# Choosing a film permittivity for an electron trap

A carbon residue in an insulating film can trap an electron because the film's electrons polarize around the anion. How deep the trap is depends on how much of the added electron stays inside the residue, and that depends in turn on the trap depth. The figure follows this loop in a continuum model with round, illustrative parameters: a spherical cavity of radius 0.40 nm in films of different optical permittivity $\varepsilon_{opt}$.

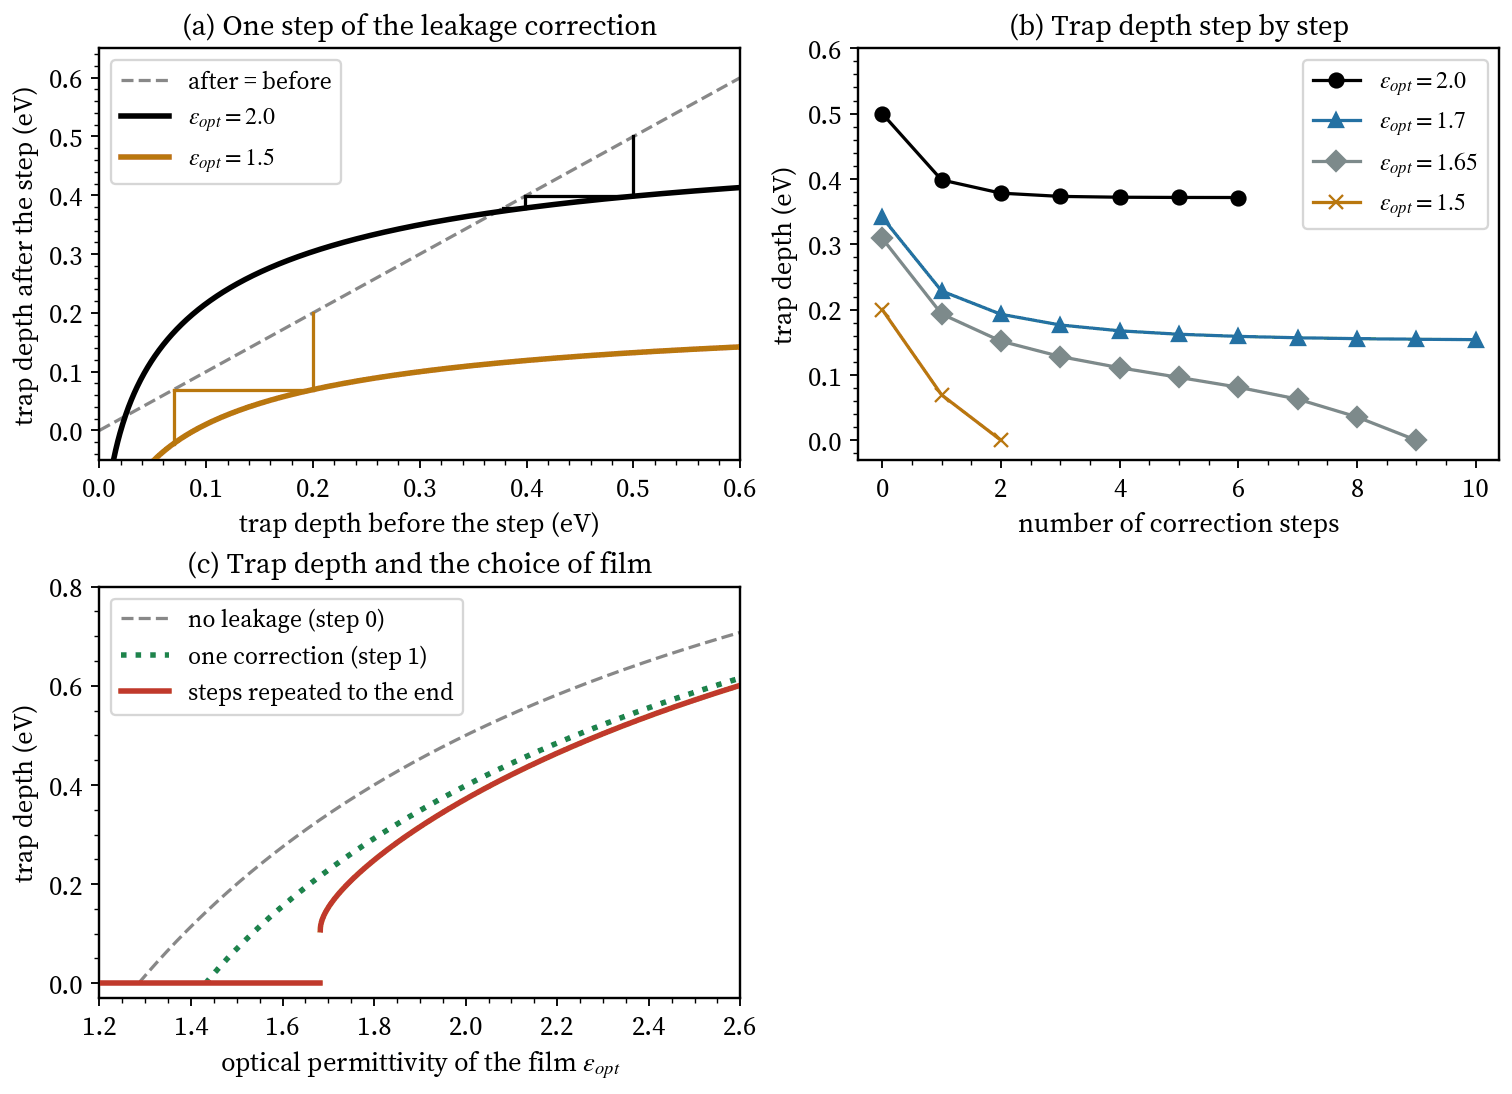

**Start with a confined electron.** Polarization stabilizes the anion by $1.8\,(1-1/\varepsilon_{opt})$ eV. The first 0.4 eV only brings the electron's level down to the film's conduction-band edge; the rest is trap depth. This gives the dashed curve in (c).

**Let it leak.** A bound electron's tail outside the cavity decays over a length proportional to $1/\sqrt{B}$, where $B$ is the trap depth. A shallow trap therefore has a long tail, and charge spread outwards polarizes the film less. If a share $\eta(B)$ of the stabilization survives, one correction gives

$$B_{\rm new}=1.8\left(1-\frac{1}{\varepsilon_{opt}}\right)\eta(B)-0.4\quad\text{(eV)}.$$

Since $\eta$ falls ever faster as $B$ shrinks, the curves in (a) plunge at the left.

**Close the loop.** A consistent trap lies where a curve meets the dashed diagonal. The black curve meets it twice. At the upper crossing its slope is below 1, so errors shrink and the staircase settles there. At the lower crossing the slope exceeds 1, so a slightly shallower start runs away to zero.

**Lower the permittivity.** The curve sinks and the two crossings approach each other, merge where the curve just touches the diagonal, and vanish. They merge at a finite depth, so the red curve in (c) ends in a jump: the shallowest traps have no stable solution. The grey diamonds in (b) belong to a film just past this point. Their steps are shortest near 0.1 eV, where curve and diagonal almost touch, and then lengthen as the trap collapses.

**Choose the film.** Suppose you want a trap 0.3 eV deep. Without leakage, you would need

$$\varepsilon_{opt}=\frac{1}{1-0.7/1.8}=1.64.$$

Find this value on the axis of (c) and go up to the red line: that film holds no trap at all. Instead, go across from 0.3 eV to the red curve and read downwards for the permittivity to choose.

If you want no trap, stay to the left of the jump, and leave a margin: the model holds the band edge fixed as the film changes, and lets the film respond only to the electron's average density. It also keeps the film's nuclei still. Their later relaxation around a localized anion adds stabilization, so a film chosen here to avoid prompt trapping still needs a check for slower trapping.